An electron bound by a spring of frequency $\Delta$ couples to one cavity mode of frequency $\omega$, polarized along the spring. The mode volume $\Omega$, a model parameter here, sets $K=4\pi/\Omega$ in hartree atomic units. The ground-state energy rises by $\delta E\approx K/[4(\Delta+\omega)]$ to leading order. You want to use the leading order instead of diagonalizing the coupled system, with at most 1% error.

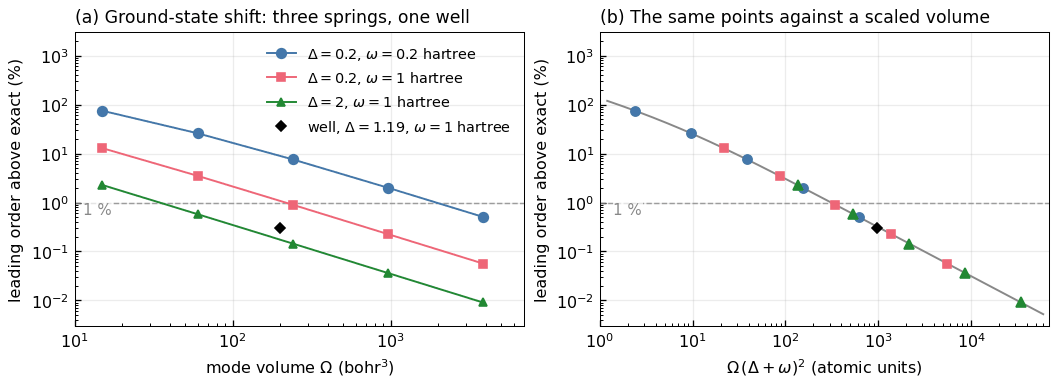

**1. At $\Omega=240$ bohr³, the third marker on each line in (a), which springs qualify?**

Green does comfortably, salmon barely. Blue fails: following its line down to the dashed one takes roughly eight times the volume.

**2. What volume suits a new spring with $\Delta=0.3$, $\omega=0.2$ hartree?**

In (b) all three springs share one curve. Read where it crosses 1% and divide by $(\Delta+\omega)^2=0.25$. This gives about $1.2\times10^3$ bohr³; 1500 leaves a margin for reading error.

**3. Could the anharmonic well (black diamond) use a smaller volume than its 200 bohr³?**

Probably, with its own leading order. A spring's ground state has a dipole element to only one excited state; the well's has several, so the spring formula becomes a sum,

$$\delta E\approx\frac K2\sum_n|x_{n0}|^2\frac{\Delta_n}{\Delta_n+\omega},$$

with excitation energies $\Delta_n$ and position matrix elements $x_{n0}$. The diamond shows this sum's error, plotted with $\Delta=\Delta_1$. It lies close to the springs' curve, so dividing the same crossing by $2.19^2\approx4.8$ suggests about 65 bohr³. Check that choice by diagonalization: the collapse is exact only for springs.

**4. Which of the three springs allows the largest shift within the 1% limit?**

For a spring, the exact shift obeys

$$(\Delta+\omega+2\delta E)^2=(\Delta+\omega)^2+K .$$

Solving for $K$ and dividing by $4(\Delta+\omega)$ gives

$$\frac{K}{4(\Delta+\omega)}=\delta E\left(1+\frac{\delta E}{\Delta+\omega}\right).$$

The relative error is therefore $\delta E/(\Delta+\omega)$, so for springs the vertical axis also shows the exact shift as a percentage of $\Delta+\omega$. At the dashed line, green reaches 0.03 hartree and blue only 0.004. Choose green, with the volume at which its line crosses 1% in (a).